# The isolated-doublet assumption behind the g tensor

The g tensor of a Kramers doublet is obtained by keeping the two states of the doublet and discarding all others. This page shows where that assumption enters and derives the first correction when the other states are restored. They shift the centre of the doublet at second order in the field and change its splitting at third order. We then evaluate both effects for the middle doublet of a model of rhombic Fe³⁺, which has $g=30/7$.

## Conventions

The state space is finite-dimensional, and the Hamiltonian is

$$H=H_0+V,\qquad V=-\boldsymbol\mu\cdot\mathbf B,\qquad \mathbf B=B\,\mathbf n,$$

where $\mathbf n$ is a unit vector. Neither $H_0$ nor the magnetic moment $\boldsymbol\mu$ depends on the field. Time reversal $T$ is antiunitary, so $\langle T\phi|T\psi\rangle=\langle\psi|\phi\rangle$. The number of electrons is odd, so $T^2=-1$. An operator $O$ is time-even or time-odd if $TOT^{-1}=\xi O$ with $\xi=+1$ or $\xi=-1$. We take $H_0$ to be even and $\boldsymbol\mu$ to be odd.

The level of interest is twofold degenerate, and its energy is the zero of the energy scale. Its basis is the Kramers pair $a$ and $\bar a=Ta$, with $T\bar a=-a$. The projector on the pair is $P$, and $Q=1-P$. An operator $POP$ is read as a $2\times2$ matrix in this basis, and $\sigma_x,\sigma_y,\sigma_z$ are the Pauli matrices. The distance from the doublet to the nearest other level of $H_0$ is $\Delta$.

## The result and where the assumption enters

### Matrix elements in the pair

For a Hermitian operator $O$ of time parity $\xi$, antiunitarity gives

$$\langle\bar a|O|\bar a\rangle=\xi\langle Ta|TOa\rangle=\xi\langle a|O|a\rangle,$$

$$\langle a|O|\bar a\rangle=\langle TO\bar a|Ta\rangle=-\xi\langle a|O|\bar a\rangle .$$

For $\xi=+1$ the diagonal elements are equal and the off-diagonal ones vanish. The choice $O=1$ shows that $a$ and $\bar a$ are orthogonal. For $\xi=-1$ the diagonal elements are opposite. This gives the two rules used throughout the page:

- **Even rule.** A time-even Hermitian operator is a real multiple of the unit matrix in the pair.
- **Odd rule.** A time-odd Hermitian operator is traceless in the pair, and so is a real combination of the Pauli matrices.

By the odd rule there is a real $3\times3$ matrix $g$ such that

$$P\mu_iP=-\frac{\mu_B}{2}\sum_k g_{ik}\sigma_k .$$

With $\mathrm{Tr}(\sigma_k\sigma_l)=2\delta_{kl}$ we obtain the symmetric tensor

$$G_{ij}=\frac{2}{\mu_B^2}\,\mathrm{Tr}\,(P\mu_iP\,P\mu_jP)=(gg^{\mathsf T})_{ij}. \tag{1}$$

Another normalised state $a'=\alpha a+\beta\bar a$ has the partner $Ta'=-\beta^*a+\alpha^*\bar a$. The change from one pair to the other is therefore an SU(2) matrix. It leaves the trace in (1) unchanged, so $G$ does not depend on the choice of pair.

### The splitting

The Zeeman term in the pair is

$$PVP=\mathbf p\cdot\boldsymbol\sigma,\qquad \mathbf p=\tfrac12\mu_B\,g^{\mathsf T}\mathbf B .$$

Its eigenvalues are $\pm|\mathbf p|$, and their difference is

$$\delta E_1=2|\mathbf p|=\mu_B\sqrt{\mathbf B\cdot G\cdot\mathbf B}. \tag{2}$$

The two rules and equation (1) required no condition on the field or on the other levels. **The assumption enters when (2) is identified with the splitting of $H$.** That step replaces $H$ by $PHP$ and so discards the block $QVP$, through which the field mixes other levels into the doublet. We now keep this block.

## Restoring the other levels

### An equation for the doublet

Write an eigenstate of energy $\varepsilon$ as $\psi=\phi+\chi$, with $\phi=P\psi$ and $\chi=Q\psi$. Since $H_0$ commutes with $P$, the Schrödinger equation separates into

$$PVP\,\phi+PVQ\,\chi=\varepsilon\phi,\qquad (\varepsilon-QHQ)\,\chi=QVP\,\phi .$$

We solve the second equation for $\chi$ and insert it in the first:

$$\left[PVP+PVQ\,(\varepsilon-QHQ)^{-1}QVP\right]\phi=\varepsilon\phi . \tag{3}$$

Define $R=-\sum_k|k\rangle\langle k|/E_k$, where the sum runs over the eigenstates of $H_0$ outside the doublet and $E_k$ are their energies. On the space of those states,

$$(\varepsilon-QHQ)^{-1}=R+R\,(V-\varepsilon)\,R+\dots$$

We require $\|V\|<\Delta/2$, where $\|V\|$ is the largest modulus of an eigenvalue of $V$. By Weyl's inequality, no level moves by more than $\|V\|$. The two levels of the doublet then stay separate from all others and have $|\varepsilon|\le\|V\|$. Since $\|R\|=1/\Delta$, the ratio of the geometric series has a norm of at most $2\|V\|/\Delta<1$, and the series converges.

Both $V$ and $\varepsilon$ are of first order in $B$. Through third order, (3) becomes

$$\left[PVP+PVRVP+PVRVRVP-\varepsilon\,PVR^2VP\right]\phi=\varepsilon\phi . \tag{4}$$

### Time reversal sorts the terms

The operator $R$ is a real function of $H_0$, so it is Hermitian and time-even. The products $VRV$ and $VR^2V$ are Hermitian and contain two odd factors, which makes them even. The product $VRVRV$ is Hermitian and contains three odd factors, which makes it odd. The two rules give

$$PVRVP=\Lambda\,1,\qquad PVR^2VP=w\,1,\qquad PVRVRVP=\mathbf q\cdot\boldsymbol\sigma . \tag{5}$$

Here $\Lambda$ and $w$ are real numbers of order $B^2$, and $\mathbf q$ is a real vector of order $B^3$. We move the term $\varepsilon w$ to the right side of (4) and divide by $1+w$. Through third order the two energies are then the eigenvalues of

$$H_{\rm eff}=\Lambda\,1+\left[(1-w)\,\mathbf p+\mathbf q\right]\cdot\boldsymbol\sigma .$$

The whole second-order term is $\Lambda$. It moves both levels by the same amount and drops out of their difference. For $\mathbf p\neq0$ we expand the length of the vector in brackets and find the splitting

$$\delta E=\delta E_1\left[1-w+\frac{\mathbf p\cdot\mathbf q}{|\mathbf p|^2}\right]+O(B^5). \tag{6}$$

The order of the remainder follows from $TH(\mathbf B)T^{-1}=H(-\mathbf B)$, which makes the spectra at $\mathbf B$ and $-\mathbf B$ equal. At fixed $\mathbf n$, Rellich's theorem for Hermitian matrices allows the two branches $\varepsilon_\pm(B)$ to be chosen analytic in the real variable $B$. They leave zero with opposite, nonzero slopes, so equality of the spectra requires $\varepsilon_+(-B)=\varepsilon_-(B)$. Their difference is thus odd in $B$ and their mean is even. The splitting has no fourth-order term, and the centre lies at $\Lambda+O(B^4)$.

### What the two corrections mean

To first order the admixed part of the state is $\chi=RV\phi$. For normalised $\phi$ its squared norm is $w$, so $w$ is the weight that has left the doublet. The term $-w$ in (6) is the resulting loss of first-order Zeeman energy.

The admixed part has a Zeeman energy of its own, $\langle\chi|V|\chi\rangle=\langle\phi|\mathbf q\cdot\boldsymbol\sigma|\phi\rangle$. This supplies the last term in the bracket of (6). The two terms are of the same order in $B$, so both belong to the first correction.

## The middle doublet of rhombic Fe³⁺

### Model and zero-field states

We model the ion as a spin $S=5/2$, in units of $\hbar$, with $\boldsymbol\mu=-g_0\mu_B\mathbf S$ and an assumed isotropic factor $g_0$ = 2. The zero-field Hamiltonian is taken to be quadratic in the spin,

$$H_0=D\left[S_Z^2-\tfrac13S(S+1)\right]+E\,(S_X^2-S_Y^2),$$

with $D>0$ and the rhombic ratio $E/D=1/3$. Using $S(S+1)=S_X^2+S_Y^2+S_Z^2$ reduces it to $\tfrac23D\,(S_Z^2-S_Y^2)$. From here on we use the right-handed axes $(x,y,z)=(Z,Y,-X)$, in which

$$H_0=\tfrac23D\,(S_x^2-S_y^2)=\tfrac13D\,(S_+^2+S_-^2).$$

The states $|m\rangle$ are eigenstates of $S_z$ with Condon–Shortley phases, and $T|m\rangle=(-1)^{5/2-m}|{-m}\rangle$. The operator $H_0$ changes $m$ by two. In the basis $|5/2\rangle$, $|1/2\rangle$, $|{-3/2}\rangle$ it has the block

$$\frac{2D}{3}\begin{pmatrix}0&\sqrt{10}&0\\ \sqrt{10}&0&3\sqrt2\\ 0&3\sqrt2&0\end{pmatrix},$$

and it has the same block in the time-reversed basis. Introduce the orthonormal states

$$a=\frac{3|5/2\rangle-\sqrt5\,|{-3/2}\rangle}{\sqrt{14}},\qquad b=\frac{\sqrt5\,|5/2\rangle+3|{-3/2}\rangle}{\sqrt{14}},\qquad c=|1/2\rangle .$$

Their partners $\bar a,\bar b,\bar c$ follow by replacing each $m$ with $-m$. Applying the block gives

$$H_0a=0,\qquad H_0b=\Delta\,c,\qquad H_0c=\Delta\,b,\qquad \Delta=\frac{4\sqrt7}{3}D .$$

There are three doublets, at $-\Delta$, $0$ and $+\Delta$, and $(a,\bar a)$ is the middle one. On the outer doublets $H_0^2=\Delta^2$, so $R=-H_0/\Delta^2$. Thus $R$ exchanges the pairs $(b,\bar b)$ and $(c,\bar c)$ and multiplies by $-1/\Delta$.

The Zeeman term is

$$V=\eta\,\Delta\;\mathbf n\cdot\mathbf S,\qquad \eta=\frac{g_0\mu_BB}{\Delta}.$$

Its norm is $\tfrac52\eta\Delta$, so the condition $\|V\|<\Delta/2$ reads $\eta<1/5$.

### The spin in this basis

The ladder elements $\langle m+1|S_+|m\rangle$ are $\sqrt5,\sqrt8,3,\sqrt8,\sqrt5$ for $m=-5/2,\dots,3/2$. With them, the $2\times2$ block of $\mathbf n\cdot\mathbf S$ between the pairs $j$ and $k$ takes the form $N_{jk}=\mathbf v_{jk}\cdot\boldsymbol\sigma$, with real vectors $\mathbf v_{jk}=\mathbf v_{kj}$:

| Pairs $jk$ | $14\,\mathbf v_{jk}$ |
|---|---|
| $aa$ | $15\,(-n_x,\,-n_y,\,n_z)$ |
| $ab$ | $2\sqrt5\,(n_x,\,n_y,\,6n_z)$ |
| $ac$ | $2\sqrt{35}\,(-n_x,\,n_y,\,0)$ |
| $bb$ | $(15n_x,\,15n_y,\,-n_z)$ |
| $bc$ | $6\sqrt7\,(n_x,\,-n_y,\,0)$ |
| $cc$ | $7\,(3n_x,\,3n_y,\,n_z)$ |

The first row is the isolated doublet. It gives $\mathbf p=\tfrac{15}{14}\eta\Delta\,\mathbf e$, with the unit vector $\mathbf e=(-n_x,-n_y,n_z)$. For the assumed $g_0$,

$$g=\frac{30}{7}\,\mathrm{diag}(-1,-1,1),\qquad G=\left(\frac{30}{7}\right)^2 1,\qquad \delta E_1=\frac{30}{7}\mu_BB .$$

The first-order splitting is the same in every direction. The second and third rows are the couplings that the assumption discards, and their lengths depend on the direction of the field.

### Second order

Let $\theta$ and $\varphi$ be the polar angles of $\mathbf n$ in the axes $x,y,z$, and define

$$s=n_x^2+n_y^2=\sin^2\theta,\qquad \zeta=n_z^2=1-s,\qquad u=n_x^2-n_y^2=\sin^2\theta\cos2\varphi .$$

In $PVRVP$ the field takes the pair $a$ to $b$ or $c$, the operator $R$ exchanges these two, and the field leads back to $a$. The anticommutator of $\mathbf k\cdot\boldsymbol\sigma$ and $\mathbf l\cdot\boldsymbol\sigma$ is $2\,\mathbf k\cdot\mathbf l$, so

$$\Lambda=-2\eta^2\Delta\;\mathbf v_{ab}\cdot\mathbf v_{ac}=\frac{10\sqrt7}{49}\,u\,\eta^2\Delta . \tag{7}$$

The centre rises for a field along $x$, falls for a field along $y$, and has no second-order shift for a field along $z$. Because $R^2=Q/\Delta^2$, the weight outside the doublet is

$$w=\eta^2\left(|\mathbf v_{ab}|^2+|\mathbf v_{ac}|^2\right)=\frac{20}{49}\,(9-7s)\,\eta^2 . \tag{8}$$

### Third order

The product $PVRVRVP$ contains two exchanges and has four terms:

$$\mathbf q\cdot\boldsymbol\sigma=\eta^3\Delta\left[N_{ab}N_{cc}N_{ba}+N_{ac}N_{bb}N_{ca}+N_{ab}N_{cb}N_{ca}+N_{ac}N_{bc}N_{ba}\right].$$

They are reduced with the identity

$$(\mathbf k\cdot\boldsymbol\sigma)(\mathbf l\cdot\boldsymbol\sigma)(\mathbf m\cdot\boldsymbol\sigma)+(\mathbf m\cdot\boldsymbol\sigma)(\mathbf l\cdot\boldsymbol\sigma)(\mathbf k\cdot\boldsymbol\sigma)=2\left[(\mathbf k\cdot\mathbf l)\,\mathbf m-(\mathbf k\cdot\mathbf m)\,\mathbf l+(\mathbf l\cdot\mathbf m)\,\mathbf k\right]\cdot\boldsymbol\sigma .$$

Equation (6) needs the component of $\mathbf q$ along $\mathbf e$. The terms in the bracket contribute as follows:

| Term | Component along $\mathbf e$ |
|---|---|
| first | $\tfrac{5}{98}\,(-3s^2+131s\zeta+36\zeta^2)$ |
| second | $\tfrac{5}{98}\,(15s^2+s\zeta-30u^2)$ |
| third and fourth together | $\tfrac{5}{98}\,(12s^2-72s\zeta)$ |

Their sum is $\tfrac{5}{98}\left[12(2s+3\zeta)(s+\zeta)-30u^2\right]$. With $s+\zeta=1$ this equals $\tfrac{15}{49}(6-2s-5u^2)$. Multiplying by $\eta^3\Delta$ and dividing by $|\mathbf p|=\tfrac{15}{14}\eta\Delta$ gives

$$\frac{\mathbf p\cdot\mathbf q}{|\mathbf p|^2}=\frac27\,(6-2s-5u^2)\,\eta^2 . \tag{9}$$

We insert (8) and (9) in (6) and define $g_{\rm eff}=\delta E/(\mu_BB)$. The corrected result is

$$\boxed{\;g_{\rm eff}=\frac{30}{7}\left[1-\kappa\,\eta^2+O(\eta^4)\right],\qquad \kappa=\frac{96-112\sin^2\theta+70\sin^4\theta\cos^22\varphi}{49}\;} \tag{10}$$

### Range of the coefficient

At fixed $s$, the quantity $u^2$ lies between $0$ and $s^2$. The lower bound $49\kappa\ge96-112s$ is smallest at $s=1$. The upper bound $49\kappa\le96-112s+70s^2$ is convex in $s$, and the larger of its two end values is at $s=0$. Hence

$$-\frac{16}{49}\le\kappa\le\frac{96}{49}.$$

The maximum is reached along $z$ and the minimum along the diagonals $(1,\pm1,0)/\sqrt2$. Along $x$ and $y$ the coefficient is $54/49$. The correction therefore takes both signs: along the diagonals the Zeeman energy of the admixed part outweighs the loss of weight, and the splitting exceeds the first-order value.

For directions distributed uniformly over the sphere, $s$ has the mean $2/3$ and $u^2$ has the mean $4/15$. The mean of $\kappa$ is then $40/49$.

## How large the correction is

Take an assumed zero-field parameter $D/h$ = 30 GHz, where $h$ is Planck's constant. All numbers below belong to this model. The gap is $\Delta/h$ = 106 GHz. We compare two fields, both of which satisfy $\eta<1/5$:

- At 0.15 T, $\eta$ = 0.0397 and $\delta E_1/h$ = 9.00 GHz.
- At 0.5 T, $\eta$ = 0.132 and $\delta E_1/h$ = 30.0 GHz.

The isolated doublet has $g_{\rm eff}$ = 4.2857 at both fields. The table compares (10) with the difference of the third and fourth eigenvalues of the full $6\times6$ Hamiltonian, found by numerical diagonalisation. The changes are relative to $30/7$.

| $B$ (T) | Direction | $g_{\rm eff}$ from (10) | $g_{\rm eff}$, full matrix | Change from (10) (%) | Change, full matrix (%) |
|---|---|---|---|---|---|
| 0.15 | $z$ | 4.2725 | 4.2726 | −0.308 | −0.307 |
| 0.15 | $x$ | 4.2783 | 4.2782 | −0.173 | −0.175 |
| 0.15 | diagonal | 4.2879 | 4.2879 | 0.0514 | 0.0514 |
| 0.5 | $z$ | 4.1389 | 4.1464 | −3.43 | −3.25 |
| 0.5 | $x$ | 4.2031 | 4.1960 | −1.93 | −2.09 |
| 0.5 | diagonal | 4.3102 | 4.3100 | 0.571 | 0.567 |

In these three directions, (10) reproduces the change to within a hundredth of its size at the lower field and to within a tenth at the higher one.

How far in field does (10) follow the splitting of the full Hamiltonian? The plot shows $g_{\rm eff}$ from both for the three directions, with $D/h$ = 30 GHz and $g_0$ = 2, up to a field just below the limit $\eta=1/5$. All curves start from the isolated-doublet value $30/7$; as the field grows, (10) overestimates the fall along $z$ and underestimates it along $x$, while it stays close to the smaller rise along the diagonal.

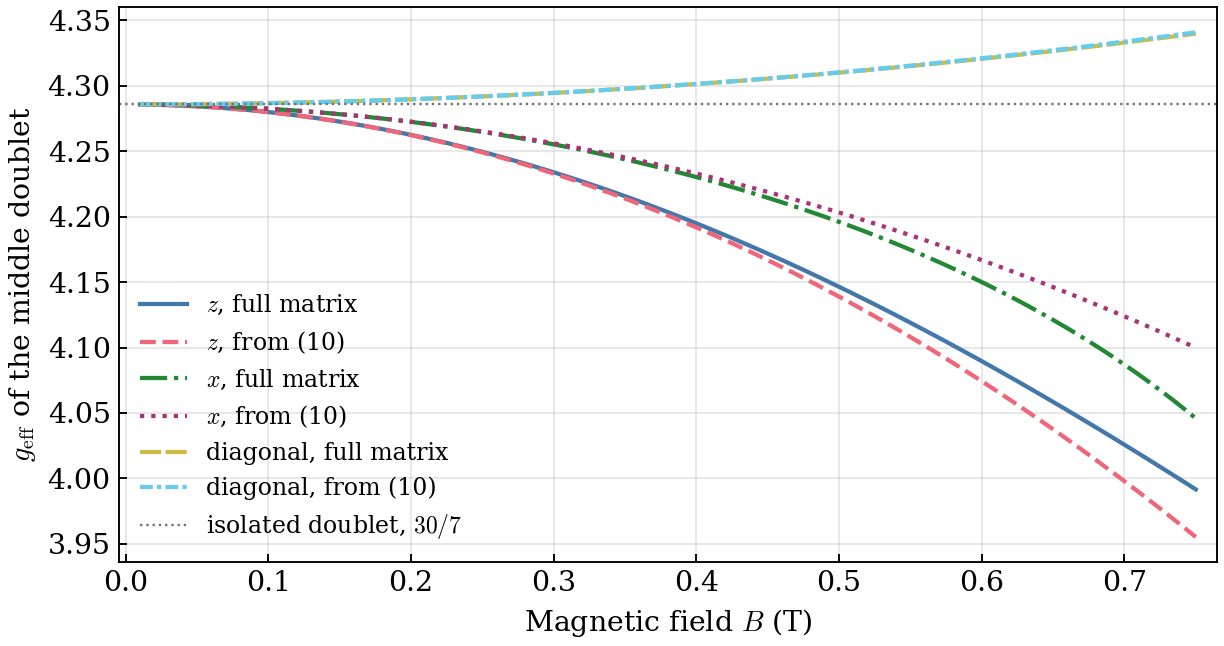

For the lower field along $x$, equation (7) raises the centre by $\Lambda/h$ = 90.0 MHz, while the splitting falls by 15.6 MHz. The common shift is the larger effect on each level, but it cancels in the frequency of the transition between them. The weight outside the doublet is greatest along $z$, where (8) gives 0.578 % at the lower field and 6.43 % at the higher one.

## Consequences

**The resonance field depends on direction.** At a fixed frequency $\nu$, the isolated doublet is resonant at $B_0=7h\nu/(30\mu_B)$ in every direction. Let $\eta_0$ be the value of $\eta$ at $B_0$. Solving $\delta E=h\nu$ with (10) gives

$$B_{\rm res}=B_0\left[1+\kappa\,\eta_0^2+O(\eta_0^4)\right].$$

To this order the resonance fields of all orientations fill an interval of width $\tfrac{16}{7}\eta_0^2B_0$, which is proportional to $\nu^3/D^2$. The width is 0.540 mT at 9.00 GHz and 20.0 mT at 30.0 GHz.

**A field-dependent tensor cannot absorb the correction.** Suppose that, at a fixed field strength, $g_{\rm eff}^2=\mathbf n\cdot G'\cdot\mathbf n$ for some symmetric tensor $G'$. The sum of $g_{\rm eff}^2$ over two perpendicular directions in the $xy$ plane would be $G'_{xx}+G'_{yy}$ for every such pair. By (10), the sum is $2(30/7)^2(1-\tfrac{108}{49}\eta^2)$ for the axes $x$ and $y$, and $2(30/7)^2(1+\tfrac{32}{49}\eta^2)$ for the two diagonals. These differ at order $\eta^2$, so no such tensor exists. The form (2) itself is lost at the order at which the splitting is first corrected.

**A tolerance sets a field limit.** The cubic term of the splitting is at most a fraction $f$ of the linear term in every direction when $\tfrac{96}{49}\eta^2\le f$, that is, when

$$B\le\frac{7\,\Delta}{g_0\mu_B}\sqrt{\frac{f}{96}} .$$

This limit is proportional to $D$. For $f$ = 0.01 and the assumed parameters it is 0.270 T, which lies inside the range $\eta<1/5$ used in the derivation.